**Best polishing time between ex-situ conditionings**

**Model and result**

A polishing pad is conditioned ex situ: polishing stops, the pad is restored, and polishing resumes. Let t be the polishing time since the last conditioning. The removal rate, in thickness per unit time, is taken as

R(t) = R₀ exp(−t/τ), (1)

where R₀ is the rate of a fully restored pad and τ is the decay time. Each conditioning stops production for a fixed time t_c > 0 and brings the rate back to R₀. One cycle consists of a polishing interval T followed by one conditioning, so it lasts T + t_c. Removal is the thickness polished away, added up over all the wafers treated in the interval. Elapsed time counts polishing and conditioning.

The removal in one cycle is

h(T) = ∫₀ᵀ R(t) dt = R₀τ[1 − exp(−T/τ)], (2)

and the mean removal rate over elapsed time is

M(T) = h(T)/(T + t_c). (3)

The result to be derived is that M has a single maximum, at the polishing time Tₘ that satisfies

exp(Tₘ/τ) = 1 + (Tₘ + t_c)/τ, (4)

and that Tₘ/√(2τt_c) → 1 as t_c/τ → 0.

Two dimensionless quantities shorten the algebra: x = T/τ and κ = t_c/τ. With xₘ = Tₘ/τ, condition (4) reads

exp(xₘ) − 1 − xₘ = κ. (5)

**First derivation: the stationary point of the mean**

In dimensionless form the mean is

m(x) = M/R₀ = [1 − exp(−x)]/(x + κ). (6)

The quotient rule gives

m′(x) = {exp(−x)(x + κ) − [1 − exp(−x)]}/(x + κ)².

Taking the factor exp(−x) out of the numerator leaves

m′(x) = exp(−x)[κ − g(x)]/(x + κ)², with g(x) = exp(x) − 1 − x. (7)

The factor in front of the bracket is positive, so the sign of m′ is the sign of κ − g(x). The function g starts at g(0) = 0. Its derivative exp(x) − 1 is positive for x > 0, and g grows without bound. It therefore takes the value κ at exactly one positive x, which is xₘ. Below xₘ the bracket is positive and the mean rises with x; above xₘ the bracket is negative and the mean falls. The stationary point is thus the maximum over all positive polishing times. The equation g(xₘ) = κ is (5), and multiplying out the definitions of x and κ returns (4).

The height of the maximum follows from the same equation. By (5), exp(xₘ) − 1 = xₘ + κ. Hence

1 − exp(−xₘ) = exp(−xₘ)[exp(xₘ) − 1] = exp(−xₘ)(xₘ + κ),

and (6) gives

M(Tₘ) = R₀ exp(−Tₘ/τ) = R(Tₘ). (8)

Polishing should stop when the momentary rate has fallen to the mean rate of the whole cycle, with the conditioning time included.

For short conditioning, let κ → 0. Since g is continuous and increasing with g(0) = 0, xₘ → 0 as well. The exponential series turns (5) into

κ = xₘ²/2 + xₘ³/6 + O(xₘ⁴).

Set s = √(2κ). Then

s = xₘ√(1 + xₘ/3 + O(xₘ²)) = xₘ + xₘ²/6 + O(xₘ³).

Inverting this series gives xₘ = s − s²/6 + O(s³). Restoring the times,

Tₘ = √(2τt_c) − t_c/3 + τ·O(κ^(3/2)). (9)

The first term is the stated limit. The second shows that the square root lies above the optimum by one third of the conditioning time, to this order.

**Second derivation: a price on elapsed time**

This route does not differentiate the mean. It finds an upper bound on the removal of any cycle and then identifies the cycle that reaches the bound.

Charge every unit of elapsed time a price λ, expressed in thickness per unit time, with 0 < λ < R₀. A polishing interval T then earns the surplus

S(T) = ∫₀ᵀ [R(t) − λ] dt = h(T) − λT. (10)

Because R falls strictly from R₀ towards zero, it equals λ at one time only,

T_λ = τ ln(R₀/λ).

Before T_λ the integrand in (10) is positive, and after T_λ it is negative. Stopping earlier gives up a positive contribution; stopping later adds a negative one. Therefore

S(T) ≤ S(T_λ) for every T ≥ 0, (11)

with equality only at T = T_λ.

The greatest surplus can be evaluated explicitly. Write θ = T_λ/τ, so that R₀ = λ exp(θ). Measure time backwards from the stop, u = (T_λ − t)/τ. The rate is then R = λ exp(u), and

S(T_λ) = λτ ∫₀^θ [exp(u) − 1] du = λτ[exp(θ) − 1 − θ]. (12)

So far λ is free. Choose it so that the greatest surplus exactly pays for the conditioning stop, S(T_λ) = λt_c. By (12) this requires

exp(θ) − 1 − θ = κ. (13)

The integral in (12) has a positive integrand for u > 0, starts from zero at θ = 0 and grows without bound with θ. Exactly one positive θ therefore satisfies (13), and it fixes the price λₘ = R₀ exp(−θ), which lies between zero and R₀ as required.

At this price, (10) and (11) state that h(T) − λₘT ≤ λₘt_c for every T, or

h(T) ≤ λₘ(T + t_c). (14)

Division by T + t_c gives M(T) ≤ λₘ, with equality only at T = τθ. The best polishing time is thus Tₘ = τθ, and (13) is condition (4). The greatest mean is λₘ = R₀ exp(−Tₘ/τ), so the price is the mean rate of the best cycle.

Inequality (14) also settles whether varying the interval could help. Take N cycles with polishing times T₁, …, T_N, each followed by one conditioning. Adding (14) over the cycles gives

Σ h(Tᵢ) ≤ λₘ Σ (Tᵢ + t_c).

The mean over the whole run cannot exceed λₘ, and it reaches λₘ only if every Tᵢ equals Tₘ. Equal intervals are therefore a consequence of this derivation.

The short-conditioning limit follows from bounds, without a series. For 0 ≤ u ≤ θ,

exp(u) − 1 = ∫₀ᵘ exp(v) dv,

and the integrand lies between 1 and exp(θ). Hence u ≤ exp(u) − 1 ≤ u exp(θ). Integrating from 0 to θ and using (13),

θ²/2 ≤ κ ≤ (θ²/2) exp(θ).

The left inequality gives θ ≤ √(2κ). The right one gives θ ≥ √(2κ) exp(−θ/2), and inserting the upper bound for θ in its exponent yields

exp(−√(κ/2)) ≤ Tₘ/√(2τt_c) ≤ 1. (15)

As κ → 0 the lower bound tends to 1, which proves the limit. At finite κ, (15) encloses the optimum between two explicit times.

**A tungsten polishing model**

Consider a model tungsten polish with the given values τ = 1800 s, which is half an hour, and t_c = 10 s. The ratio of the two times is κ = 0.00556. Solving (4) numerically gives

Tₘ = 186.5 s.

The square-root formula gives 189.7 s, and the two-term formula (9) gives 186.4 s. The bounds (15) enclose the optimum between 180.0 s and 189.7 s. By (8), the greatest mean rate is 0.9016 R₀.

The mean relative to R₀, calculated from (6), is as follows.

Polishing time | T in s | M/R₀
Tₘ/2 | 93.23 | 0.8801
Tₘ | 186.5 | 0.9016
2Tₘ | 372.9 | 0.8796

Alternating intervals of Tₘ/2 and 3Tₘ/2 have the same average polishing time as the best schedule, yet their mean is 0.8905 R₀. This is below the greatest mean, as the summed form of (14) requires.

The mean rate peaks where the falling momentary rate crosses it, as (8) states. The curves show M(T)/R₀ and R(T)/R₀ against the polishing time T for τ = 1800 s and t_c = 10 s, with a vertical line at Tₘ. The mean climbs steeply at short T and falls only slowly beyond Tₘ.

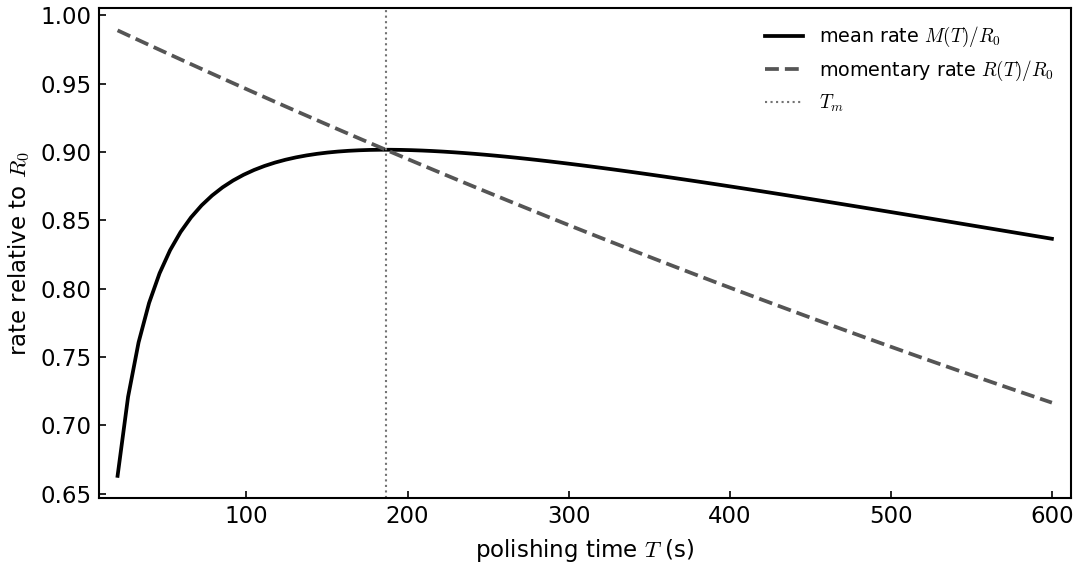

The cost of a small timing error follows from the curvature of m. When (7) is differentiated at xₘ, the terms that still contain κ − g(xₘ) vanish. What remains is

m″(xₘ) = −exp(−xₘ)[exp(xₘ) − 1]/(xₘ + κ)² = −m(xₘ)/(xₘ + κ),

where (5) and (8) were used in the last step. For an interval Tₘ + δ, the fractional loss of mean removal is therefore

1 − M(Tₘ + δ)/M(Tₘ) = δ²/[2τ(Tₘ + t_c)] + O(δ³). (16)

In the tungsten model, using √(2τt_c) in place of Tₘ costs a fraction 1.5 × 10⁻⁵ of the greatest mean, calculated directly from (6). The leading term of (16) gives 1.5 × 10⁻⁵.

The square root also has a simple reading as a balance of two losses. The mean factors as

M/R₀ = {[1 − exp(−x)]/x} · {x/(x + κ)}.

The first factor is the average rate during polishing, relative to R₀; the second is the share of elapsed time spent polishing. For small x and small κ/x, the first falls short of 1 by x/2 and the second by κ/x, to leading order. At x = √(2κ) both shortfalls equal √(κ/2). In the tungsten model at Tₘ, the shortfall from pad decay is 0.0501 and that from stopped production is 0.0509.

**What each route assumes**

Both derivations use the following premises.

• The rate follows (1), with the same R₀ and τ in every cycle. Each conditioning thus restores the pad fully, whatever its earlier use.

• The rate decays with polishing time, and each conditioning stop brings it back to R₀.

• The conditioning time t_c is positive and does not depend on the length of the preceding polishing interval.

• T may take any positive value. It is not restricted to whole numbers of wafers.

• The quantity to be maximised is thickness removed per elapsed time, taken over complete cycles. Elapsed time contains polishing and conditioning, and no cost is assigned to pad material.

The first derivation assumes in addition that all polishing intervals are equal, since it maximises a function of one variable T. It needs the mean to be differentiable, which (1) ensures. It needs the monotonic growth of g to show that the stationary point is the maximum over all T. Its form of the limit rests on the power series of the exponential near zero.

The second derivation does not assume equal intervals and does not differentiate the mean. Its central step, inequality (11), needs a rate that stays above the price before one stopping time and below it afterwards; a strictly falling rate that crosses the price has this property. The exponential form enters when the surplus is evaluated in (12), and this evaluation produces the particular condition (4). Its form of the limit rests on bounds for an integral and holds with explicit margins at every positive κ.